\section*{Endurance and write-speed power law}

\subsection*{Statement}

A resistive memory cell is written by rectangular pulses. During a pulse the cell is at temperature $T$, and switching and failure are thermally activated with the mean times
\begin{equation}
t_w=t_0\,e^{U_s/kT},\qquad t_F=t_0\,e^{U_f/kT}. \label{eq:arr}
\end{equation}
Here $U_s>0$ and $U_f$ are the barriers for switching and failure under the write stress, $k$ is the Boltzmann constant, and $t_0$ is an attempt time common to both processes. If each pulse lasts $t_w$, the number of write pulses to failure is
\begin{equation}
N=\frac{t_F}{t_w}=\left(\frac{t_w}{t_0}\right)^{U_f/U_s-1}. \label{eq:law}
\end{equation}

Let the pulse length be $t_p=m\,t_w$, where $m>0$ is the write margin. With $\theta=t_p/t_0$ and $r=U_f/U_s$ the result becomes
\begin{equation}
N=\frac{t_F}{t_p}=m^{-r}\,\theta^{\,r-1}. \label{eq:gen}
\end{equation}
Equation (\ref{eq:law}) is the case $m=1$.

The premises are these.
\begin{enumerate}
\item The failure rate is $1/t_F$ during a pulse and zero between pulses.
\item The switching rate is $1/t_w$ while the cell is unswitched. Switching and failure are independent.
\item Each write pulse starts with the cell unswitched, and restoring that state adds no ageing.
\item Temperature and barriers stay constant to the end of the pulse, also after the cell has switched.
\end{enumerate}

$N$ is a ratio of mean times. The mean number of pulses, counting the one in which the cell fails, is
\begin{equation}
\bar n=\frac{1}{1-e^{-1/N}}=N+\frac12+\frac{1}{12N}+\dots\quad(N\gg1). \label{eq:count}
\end{equation}
For $N\ll1$ it becomes $\bar n=1+e^{-1/N}+\dots$. The leading forms $N$ and $1$ meet at $N=1$, which is the crossover used below for pulse length, barrier ratio, write margin and attempt time.

\subsection*{Dimensional analysis}

The quantities $t_p$, $t_0$, $U_s$, $U_f$ and $kT$ contain two independent dimensions, time and energy. They therefore form three dimensionless groups, for which one may take
\begin{equation}
\theta=\frac{t_p}{t_0},\qquad x=\frac{U_s}{kT},\qquad r=\frac{U_f}{U_s}. \label{eq:groups}
\end{equation}
In these groups $N=e^{rx}/\theta$ and $m=\theta e^{-x}$. Choosing $m$ fixes $x=\ln(\theta/m)$ and leaves equation (\ref{eq:gen}). The condition $U_s>0$ requires $\theta>m$.

For $m=1$ the count is $N=e^{(r-1)x}$, from which the attempt time has dropped out. It returns when the pulse length is specified in place of the temperature, because $t_0$ is then needed to turn a time into a barrier height in units of $kT$.

\subsection*{Which path gives the power law}

Equation (\ref{eq:law}) relates $N$ and $t_w$ at one operating point. It is a power law with fixed exponent along any path on which $r$ stays constant. Changing $T$ at fixed barriers is such a path, and so is scaling both barriers by a common factor.

A stress that lowers the barriers linearly gives a different path unless the barrier slopes are in the ratio of the unstressed barriers. Let $U_s=A_s-af$ and $U_f=A_f-bf$, where $f\ge0$ is a dimensionless stress and $a>0$ and $b$ are energies. At fixed $T$,
\begin{equation}
N=\exp\!\left(\frac{A_f-(b/a)A_s}{kT}\right)\left(\frac{t_w}{t_0}\right)^{b/a-1}. \label{eq:field}
\end{equation}
The exponent is now set by the ratio of the barrier slopes. For $b=a$ the endurance does not depend on write speed, and for $b<a$ faster writing raises it. With $r_0=A_f/A_s$ and $b/a=r_0+s$, the departure from the fixed-ratio law is
\begin{equation}
\frac{N}{(t_w/t_0)^{r_0-1}}=e^{-s\,af/kT}=1-\frac{s\,af}{kT}+\dots, \label{eq:dep}
\end{equation}
and the crossover lies at $|s|=kT/(af)$ for $f>0$.

\subsection*{Limits of each parameter}

\paragraph{Pulse length.} Hold $r>1$ and $m\ge1$ fixed. The count reaches $N=1$ at
\begin{equation}
\theta_1=m^{r/(r-1)}. \label{eq:theta1}
\end{equation}
Near this point, with $\theta=\theta_1(1+\delta)$,
\begin{equation}
N=1+(r-1)\delta+\tfrac12(r-1)(r-2)\delta^2+\dots. \label{eq:near}
\end{equation}
For $\theta\gg\theta_1$ the mean count follows the power law with the relative correction $1/(2N)$ from equation (\ref{eq:count}). For $m>1$ and $m<\theta<\theta_1$ the mean failure time is shorter than one pulse.

\paragraph{Barrier ratio.} Hold $\theta$ and $m$ fixed, with $x=\ln(\theta/m)$. Then
\begin{equation}
N=e^{x(r-r_1)},\qquad r_1=\frac{\ln\theta}{\ln(\theta/m)}. \label{eq:ratio}
\end{equation}
Near $r_1$ the expansion is $N=1+x(r-r_1)+\frac12x^2(r-r_1)^2+\dots$, so the linear regime has width $1/x$. For large $r$, $\ln N=rx(1-r_1/r)$. Its leading term is $rx$, and the relative correction is $-r_1/r$. Each unit added to $r$ multiplies $N$ by $\theta/m$.

\paragraph{Write margin.} A pulse leaves the cell unswitched with probability $\varepsilon=e^{-m}$, so a prescribed miss probability needs $m=\ln(1/\varepsilon)$. The cost depends on how the margin is obtained. Lengthening the pulse at fixed stress divides $N$ by $m$. Speeding up the switching at fixed pulse length and fixed $r$ divides $N$ by $m^r$. For $m=1+\mu$ with small $\mu$, the second route gives
\begin{equation}
N=\theta^{r-1}\left[1-r\mu+\tfrac12r(r+1)\mu^2+\dots\right]. \label{eq:mu}
\end{equation}
For $r>1$ and fixed $\theta>1$ the count falls to $N=1$ at $m_1=\theta^{(r-1)/r}$.

If missed writes are repeated, the mean number of successful writes for $N\gg1$ is, to leading order in $N$,
\begin{equation}
W=N(1-e^{-m})=\left(\frac{t_w}{t_0}\right)^{r-1}\frac{1-e^{-m}}{m}. \label{eq:W}
\end{equation}
The last factor is $1-m/2+\dots$ for small $m$ and approaches $1/m$ for large $m$. These leading forms, $1$ and $1/m$, meet at $m=1$. Many short attempts thus recover equation (\ref{eq:law}), now as a count of successful writes.

\paragraph{Temperature and barriers.} For pulses matched to the switching time, $m=1$, the count is $N=e^{(U_f-U_s)/kT}$. With $U_f>U_s$ the high-temperature form is
\begin{equation}
N=1+\frac{U_f-U_s}{kT}+\frac12\left(\frac{U_f-U_s}{kT}\right)^2+\dots, \label{eq:hot}
\end{equation}
and the crossover is at $kT=U_f-U_s$. At low temperature $N$ grows exponentially in $1/T$, and the leading correction to the mean count is $+\frac12$.

The same expansion covers $U_s$ close to $U_f$. For $U_s\ll kT$ one has $N=e^{U_f/kT}(1-U_s/kT+\dots)$, with the crossover at $U_s=kT$. For $U_f\ll kT$ one has $N=e^{-U_s/kT}(1+U_f/kT+\dots)$, with the crossover at $U_f=kT$. For $U_f\gg kT$ each further $kT$ of failure barrier multiplies $N$ by $e$.

A relative temperature change $\delta_T$ at fixed barriers, with the pulse re-matched to $t_w$, gives
\begin{equation}
\frac{N'}{N}=\exp\!\left[-(r-1)x\frac{\delta_T}{1+\delta_T}\right]. \label{eq:temp}
\end{equation}
For small $\delta_T$ the exponent is $-(r-1)x(\delta_T-\delta_T^2+\dots)$. If the pulse length is kept instead, $r$ replaces $r-1$.

\paragraph{Attempt time.} At fixed $t_p$, $m$ and $r$ the count scales as $t_0^{1-r}$. A small relative change $\eta$ of $t_0$ multiplies it by $1-(r-1)\eta+\frac12r(r-1)\eta^2+\dots$. For $r>1$, small $t_0$ gives large $N$, and $N=1$ is reached at $t_0=t_p\,m^{-r/(r-1)}$. If failure has the attempt time $g\,t_0$ instead of $t_0$, then $N$ is multiplied by $g$ while its exponent in $\theta$ stays $r-1$.

\subsection*{Numbers for a model TaO$_x$ cell}

The model cell has pulses of 1 ns and $r=3$. The attempt time is assumed to be 10⁻¹³ s and the switching barrier under stress 1 eV. All results below are those of this model.

For $m=1$ the reduced pulse length is $\theta=$ 10000, and
\begin{equation}
N=\theta^{2}. \label{eq:square}
\end{equation}
This gives $N=$ 1.00 × 10⁸ pulses. The barrier in units of $kT$ is $x=$ 9.21, which corresponds to a temperature of 1260 K during the pulse. The crossover temperature of equation (\ref{eq:hot}) is 18.4 times higher.

A required miss probability of 10⁻⁶ means $m=$ 13.8. Obtained by longer pulses at the same stress, this margin leaves $N=$ 7.24 × 10⁶ with pulses of 13.8 ns. Obtained by heating at the original pulse length, it leaves $N=$ 3.79 × 10⁴ and needs 1760 K. At this margin the crossovers lie at a pulse length of 5.14 ps and at a barrier ratio $r_1=$ 1.40. At the original pulse length the margin that brings $N$ to 1 is $m_1=$ 464.

Lengthening the pulse at fixed stress costs less endurance than heating at fixed pulse length, and the gap widens as the margin grows. The figure shows $N$ against $m$ for both routes at $r=$ 3 and $t_0=$ 10⁻¹³ s, starting from the matched pulse of 1 ns at $m=1$. At the margin required for the stated miss probability, the two counts differ by a factor of 191.

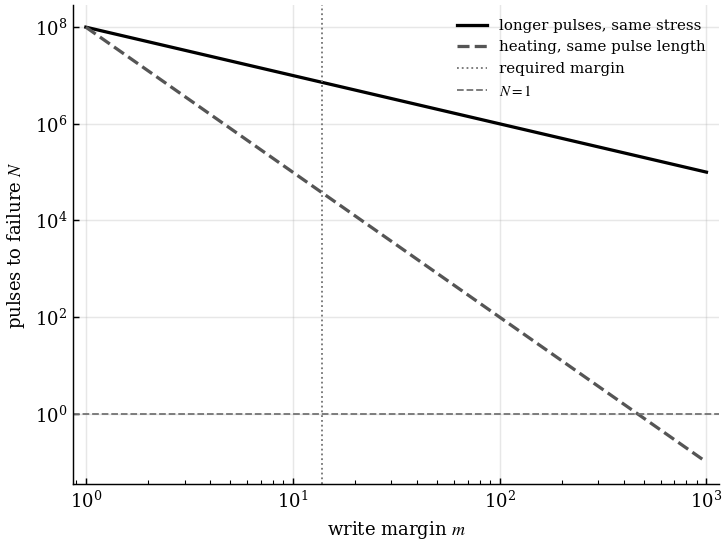

The following table varies the pulse length by changing the temperature at fixed barriers. The temperature belongs to $m=1$. The last column uses the margin for the stated miss probability.

\begin{center}
\begin{tabular}{cccc}
\hline
$t_p$ (ns) & $T$ (K) & $N$, $m=1$ & $N$, with margin\\
\hline
0.1 & 1680 & 1.00 × 10⁶ & 379\\
1.0 & 1260 & 1.00 × 10⁸ & 3.79 × 10⁴\\
10.0 & 1010 & 1.00 × 10¹⁰ & 3.79 × 10⁶\\
100.0 & 840 & 1.00 × 10¹² & 3.79 × 10⁸\\
\hline
\end{tabular}
\end{center}

A target of 10¹² pulses at $r=3$ requires a pulse of 100 ns for $m=1$, and of 5140 ns with the margin. Keeping the original pulse length and $m=1$, the same target requires $r=$ 4.

The sensitivities follow at the original operating point with $m=1$. A relative temperature rise of 0.01 multiplies $N$ by 0.833 if the pulse is re-matched, and by 0.761 if its length is kept. Raising $r$ by 0.1 at fixed pulse length multiplies $N$ by 2.51. A tenfold larger attempt time at fixed pulse length and $r$, with the temperature readjusted to keep $m=1$, divides $N$ by 100.

\subsection*{Proofs}

\paragraph{Power law.} The first part of equation (\ref{eq:arr}) gives $e^{1/kT}=(t_w/t_0)^{1/U_s}$. Raising this to the power $U_f$ gives $t_F/t_0=(t_w/t_0)^r$. Division by $t_w/t_0$ proves equation (\ref{eq:law}). For a general margin, $t_w/t_0=\theta/m$, hence
\begin{equation}
N=\frac{t_F/t_0}{t_p/t_0}=\frac{(\theta/m)^r}{\theta}=m^{-r}\theta^{r-1}, \label{eq:proof}
\end{equation}
which is equation (\ref{eq:gen}).

\paragraph{Mean count.} With a constant failure rate the cell survives one pulse with probability $q=e^{-t_p/t_F}=e^{-1/N}$. It fails in pulse $j$ with probability $q^{j-1}(1-q)$. Therefore
\begin{equation}
\bar n=\sum_{j=1}^{\infty}j\,q^{j-1}(1-q)=\frac1{1-q}. \label{eq:sum}
\end{equation}
Setting $u=1/N$ and expanding $1/(1-e^{-u})=1/u+1/2+u/12+\dots$ gives the large-$N$ form. For small $N$, $q$ is small and $1/(1-q)=1+q+\dots$.

\paragraph{Linear barrier lowering.} The switching time gives $af=A_s-kT\ln(t_w/t_0)$. Inserting this in $kT\ln N=A_f-A_s-(b-a)f$ yields
\begin{equation}
\ln N=\frac{A_f-(b/a)A_s}{kT}+\left(\frac ba-1\right)\ln\frac{t_w}{t_0}, \label{eq:elim}
\end{equation}
which is equation (\ref{eq:field}). With $b/a=r_0+s$ the terms in $s$ are $-s[A_s/kT-\ln(t_w/t_0)]=-s\,af/kT$. This proves equation (\ref{eq:dep}).

\paragraph{Crossovers and expansions.} Setting $N=1$ in equation (\ref{eq:gen}) gives $\theta^{r-1}=m^r$. Solving for $\theta$, $m$ and $t_0$ gives the three crossover values. Taking logarithms gives $r\ln(\theta/m)=\ln\theta$, hence $r_1$.

Since $N\propto\theta^{r-1}$, the ratio to its value 1 at $\theta_1$ is $(1+\delta)^{r-1}$, whose binomial series is equation (\ref{eq:near}). The series of $(1+\mu)^{-r}$ and $(1+\eta)^{1-r}$ give the corrections for the margin and the attempt time. The barrier and temperature limits are the series of the exponential function.

For a temperature change, $x$ becomes $x/(1+\delta_T)$ and so changes by $-x\delta_T/(1+\delta_T)$. A matched pulse has $\ln N=(r-1)x$, whereas a pulse of fixed length has $\ln N=rx-\ln\theta$. This proves equation (\ref{eq:temp}) and the replacement of $r-1$ by $r$.

\paragraph{Misses and repeated writes.} With a constant switching rate the miss probability is
\begin{equation}
\varepsilon=\int_{t_p}^{\infty}\frac{e^{-t/t_w}}{t_w}\,dt=e^{-m}. \label{eq:miss}
\end{equation}
Each pulse succeeds with probability $1-e^{-m}$, independently of failure. By Wald's identity the mean number of successes up to and including the failing pulse is $\bar n(1-e^{-m})$. For $N\gg1$, replacing $\bar n$ by its leading term $N=(t_w/t_0)^{r-1}/m$ gives equation (\ref{eq:W}).